**Threshold shift from radial relaxation without charge loss**

**Statement**

A gate-all-around charge-trap cell has its channel on the inside and its gate on the outside. Electrons of total charge −Q per unit length, with Q > 0, are trapped in a nitride layer of permittivity ε_n. If they move from a thin cylindrical sheet at radius r₁ to one at a larger radius r₂ inside the nitride, and none is lost, the threshold voltage changes by

ΔV_T = −(Q/(2π ε_n)) ln(r₂/r₁).  (1)

For charge spread over the nitride, the logarithm of the radius is replaced by its charge-weighted mean:

ΔV_T = −(Q/(2π ε_n)) (⟨ln r⟩₂ − ⟨ln r⟩₁).  (2)

The threshold falls although Q is unchanged. A drop in threshold, early or late, therefore does not by itself prove that electrons have left the cell.

**Conventions and premises**

Radii are measured from the axis of the cell. The channel ends at r = a, the tunnel oxide fills a < r < r_i, the nitride fills r_i < r < r_o, the blocking oxide fills r_o < r < R_G, and the gate begins at R_G. Permittivities are absolute, in farads per metre. The symbol ψ is the electrostatic potential, and voltages are referred to the source. The difference of two logarithms of radii is the logarithm of their ratio, so the unit chosen for r drops out of equation (2).

1. All charges and potentials are independent of the angle and of the axial coordinate over the length of the cell.

2. Each dielectric is linear and isotropic, with a constant permittivity: ε_n in the nitride and ε_b in the blocking oxide.

3. Threshold is the gate voltage at which the channel reaches one fixed electrostatic state. This state has a fixed surface potential ψ(a) and a fixed charge per unit length within r ≤ a, including charge at the channel surface.

4. Fixed charge in the oxides and the work function of the gate are the same before and after the relaxation.

5. The trapped electrons lie in the nitride before and after the relaxation, their total charge is unchanged, and they do not move while the threshold is read.

Premise 3 is compatible with a change in the trapped charge. By Gauss's law, an axisymmetric charge outside r = a produces no field inside r = a. The same channel state can thus be restored after the relaxation by adjusting the gate voltage alone. The required adjustment is the threshold shift.

**Proof**

*Step 1: the field.* Let λ(r) be the total charge per unit length enclosed within radius r. Gauss's law for a coaxial cylinder of radius r and unit length gives

2π r ε(r) E(r) = λ(r),  (3)

where E is the outward radial field. The end faces contribute no flux, because premise 1 excludes an axial field.

*Step 2: the gate voltage.* Since E = −dψ/dr, integration from the channel surface to the gate gives

ψ(R_G) − ψ(a) = −(1/(2π)) ∫ from a to R_G of λ(r)/(ε(r) r) dr.  (4)

The gate voltage differs from ψ(R_G) by a constant set by the work function and the choice of potential reference. Premise 4 keeps that constant unchanged.

*Step 3: separation of the trapped charge.* Let F(r) be the fraction of the trapped electrons that lies within radius r. It is 0 in the tunnel oxide and 1 in the blocking oxide. With λ₀(r) for all other enclosed charge,

λ(r) = λ₀(r) − Q F(r).  (5)

At threshold, premises 3 and 4 fix both ψ(a) and λ₀(r). Inserting equation (5) into equation (4) therefore gives

V_T = V₀ + V_tr,

V_tr = (Q/(2π)) ∫ from a to R_G of F(r)/(ε(r) r) dr.  (6)

Here V₀ is the threshold with an empty nitride. The two minus signs, one from the potential and one from the electron charge, combine to make V_tr positive: trapped electrons raise the threshold.

*Step 4: a thin sheet.* If all trapped electrons lie at radius r_s in the nitride, F is 0 for r < r_s and 1 for r > r_s. The integral then begins at r_s. It consists of a nitride part and a blocking-oxide part:

V_tr(r_s) = (Q/(2π)) [ln(r_o/r_s)/ε_n + ln(R_G/r_o)/ε_b].  (7)

The channel radius and the tunnel oxide do not appear. At the fixed channel state, the trapped charge changes the field between itself and the gate, while the field between the channel and the sheet remains fixed.

*Step 5: the displacement.* Equation (7) is evaluated at r₂ and at r₁ with the same Q. The blocking-oxide terms cancel:

V_tr(r₂) − V_tr(r₁)
= (Q/(2π ε_n)) [ln(r_o/r₂) − ln(r_o/r₁)]
= −(Q/(2π ε_n)) ln(r₂/r₁).

V₀ is unchanged, so this difference is ΔV_T. This proves equation (1). For r₂ > r₁ the logarithm is positive and the threshold falls. For an inward displacement it is negative and the threshold rises.

*Step 6: a distributed charge.* Let p(s) ds be the fraction of the trapped electrons between radii s and s + ds, with ∫ p(s) ds = 1 over the nitride. Equation (6) is linear in F, so each thin shell contributes its fraction of the sheet result:

V_tr = ∫ p(s) V_tr(s) ds
= (Q/(2π)) [(ln r_o − ⟨ln r⟩)/ε_n + ln(R_G/r_o)/ε_b],  (8)

where ⟨ln r⟩ = ∫ p(s) ln s ds. Subtracting the initial value from the final value at constant Q gives equation (2). If every electron moves outward, every logarithm in the mean grows, and the threshold falls. ∎

**A direct check with Poisson's equation**

The distributed result can be checked without dividing the charge into sheets. Let electrons of uniform number density n fill the part s < r < t of the nitride. Their charge density is −en, with e the elementary charge. The trapped contribution to the potential then obeys

(1/r) d/dr (r dψ/dr) = en/ε_n.

At the fixed channel state the trapped contribution to the field vanishes at r = s. Its potential can be set to zero there. Multiplication by r and integration from s give

r dψ/dr = en(r² − s²)/(2ε_n).

Division by r and a second integration give, at the outer edge,

ψ(t) = (en/ε_n) [(t² − s²)/4 − (s²/2) ln(t/s)].  (9)

For comparison, the charge magnitude per unit length is Q = πen(t² − s²). Uniform filling has p(r) = 2r/(t² − s²), hence

⟨ln r⟩ = (t² ln t − s² ln s)/(t² − s²) − 1/2.

The mean-logarithm rule predicts that the potential rises by (Q/(2π ε_n))(ln t − ⟨ln r⟩) up to r = t. Substitution of Q and ⟨ln r⟩ gives

(en/(2ε_n)) [(t² − s²) ln t − t² ln t + s² ln s + (t² − s²)/2]
= (en/ε_n) [(t² − s²)/4 − (s²/2) ln(t/s)],

which is equation (9). Both the factor 2π and the sign are thereby confirmed for a distributed charge.

**Consequences**

*Relation to a planar layer.* Let d = r₂ − r₁, and let σ₁ = Q/(2π r₁) be the initial charge magnitude per unit area. The size of the drop is

D = (σ₁ r₁/ε_n) ln(1 + d/r₁).

At fixed σ₁ and d, the limit of large r₁ is σ₁d/ε_n, the result for a planar layer. At finite radius, D is the integral of Q/(2π ε_n r) from r₁ to r₂. The integrand decreases with r, so for d > 0

Qd/(2π ε_n r₂) < D < Qd/(2π ε_n r₁).

The curved cell therefore has a smaller drop than a planar layer with the initial areal charge, and a larger one than a planar layer with the final areal charge.

*Broadening is different from outward motion.* Suppose a sheet at r₁ splits into two equal sheets at r₁ − δ and r₁ + δ, both inside the nitride, with 0 < δ < r₁. The mean radius stays at r₁, but

⟨ln r⟩₂ − ln r₁ = (1/2) ln(1 − δ²/r₁²) < 0.

By equation (2), the threshold rises. A change in mean radius is thus not a substitute for a change in the mean logarithm.

*The largest drop without loss.* The nitride ends at r_o, so ⟨ln r⟩₂ cannot exceed ln r_o. For electrons that start as a sheet at r₁, redistribution within the nitride can lower the threshold by at most

D_max = (Q/(2π ε_n)) ln(r_o/r₁).  (10)

A drop larger than D_max contradicts at least one of the premises. If all the other premises hold, it shows that the trapped charge within the nitride has not been conserved.

*Why a smaller drop is ambiguous.* Let V₁ = V_tr(r₁), and let a drop D with 0 < D ≤ D_max be observed. Two different histories reproduce it:

(a) No electron is lost, and the sheet moves to r₂ = r₁ exp(2π ε_n D/Q). This radius lies inside the nitride or at its outer edge because D ≤ D_max.

(b) The sheet does not move, and a fraction D/V₁ of its electrons is lost. Equation (7) is proportional to Q, so the threshold falls by (D/V₁)V₁ = D.

There are also mixed histories. Let a fraction x be lost and let the remainder form a sheet at radius r. The observed drop requires

(1 − x) [V₁ − (Q/(2π ε_n)) ln(r/r₁)] = V₁ − D,

where Q is the initial charge magnitude. Solving for the radius gives

r = r₁ exp[(2π ε_n/Q)(D − xV₁)/(1 − x)].  (11)

At x = 0 this is history (a), and at x = D/V₁ it is history (b). Between these values, the exponent falls continuously as x grows: its factor (D − xV₁)/(1 − x) has derivative (D − V₁)/(1 − x)², which is negative because D ≤ D_max < V₁. Every lost fraction from zero to D/V₁ is therefore compatible with the same drop. One threshold difference does not determine two unknowns, the lost charge and the displacement.

*Dependence on the programmed state.* For a sheet at r₁, equations (1) and (7) give

D/V₁ = [ln(r₂/r₁)/ε_n] / [ln(r_o/r₁)/ε_n + ln(R_G/r_o)/ε_b].  (12)

The charge has cancelled. Among programmed states with the same r₁ and r₂, the state with the largest V₁ has the largest drop in volts. For equal initial and final radii, the highest programmed state therefore shifts most.

**Numerical illustration: the highest state of a four-bit cell**

A four-bit cell has sixteen threshold states, separated by fifteen read levels. The highest state lies above the highest read level. Consider a model cell in this state whose trapped electrons raise the threshold by a given V₁ = 5 V relative to an empty nitride. Just after programming, its threshold lies a given 100 mV above the highest read level.

The assumed radii are r_i = 40 nm and r_o = 46 nm for the nitride and R_G = 53 nm for the gate. The assumed relative permittivities are 7.5 for the nitride and 3.9 for the blocking oxide. The electrons are assumed to relax as a thin sheet from r₁ = 42 nm to r₂ = 42.5 nm.

First, equation (7) is solved for the charge:

Q = 2πV₁ / [ln(r_o/r₁)/ε_n + ln(R_G/r_o)/ε_b]
= 5.74 × 10⁻⁹ C/m.

Over an assumed gate length of 30 nm this corresponds to 1080 electrons, taken as an average number. Equation (1) then gives

ΔV_T = −(Q/(2π ε_n)) ln(r₂/r₁) = −163 mV.

The drop exceeds the initial margin. The threshold ends 62.8 mV below the highest read level, and the cell is no longer read as being in its highest state. The number of trapped electrons is still 1080.

The same drop would follow from a loss of 3.26 percent of the electrons at fixed radius, or 35.0 electrons on average. It would also follow from half that loss combined with a displacement of the remaining sheet to 42.253 nm, according to equation (11). These three histories give the same threshold reading.

Relaxation without loss is compared with relaxation after a loss of the fraction x = D/(2V₁) or x = D/V₁ of the electrons, where D = 163 mV. The threshold drop is plotted against the final radius r of the remaining sheet, with V₁ = 5 V and r₁ = 42 nm held fixed. The three curves reach the same drop D at r = 42.5 nm, 42.253 nm and 42 nm, respectively, so a larger loss needs a smaller displacement.

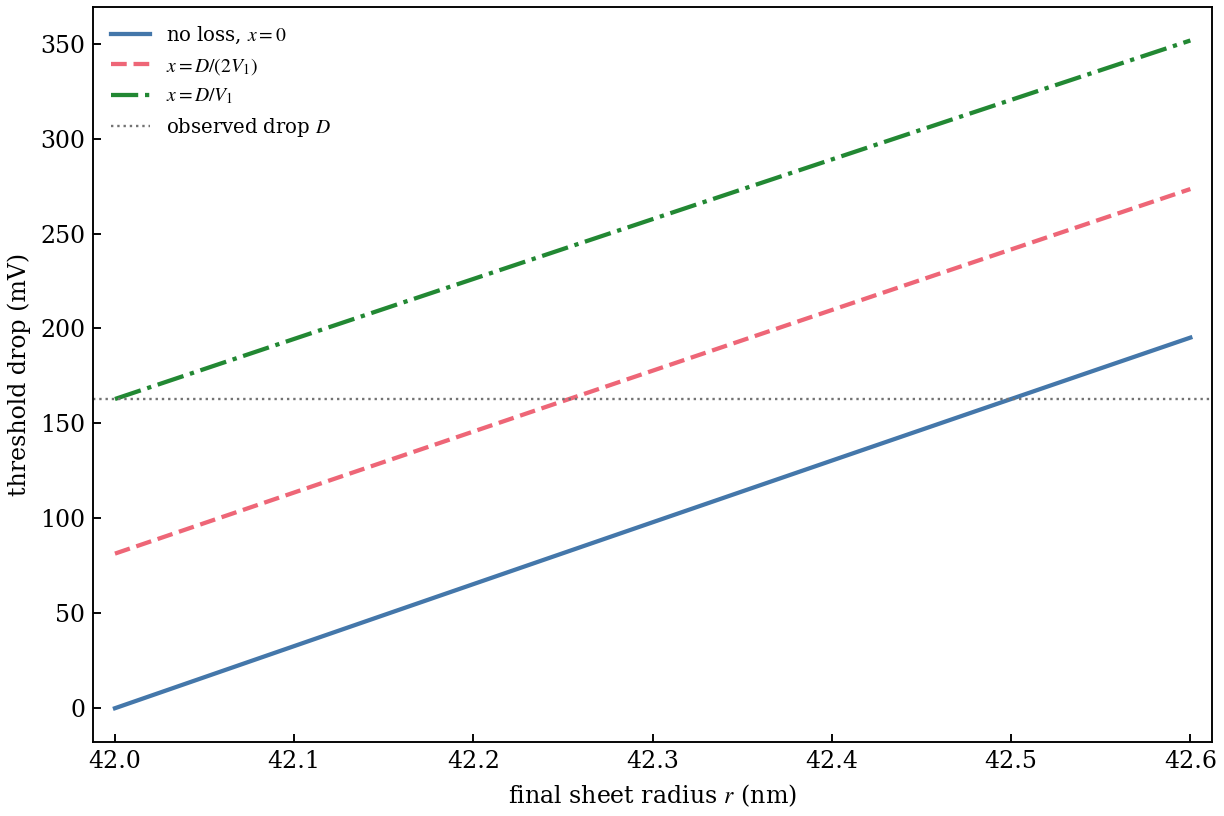

For this initial sheet, equation (10) sets the largest drop without loss at 1.25 V. The calculated shift lies below that bound. In this model cell, the misread state is fully accounted for by an outward displacement of 0.500 nm, with no electron leaving the nitride.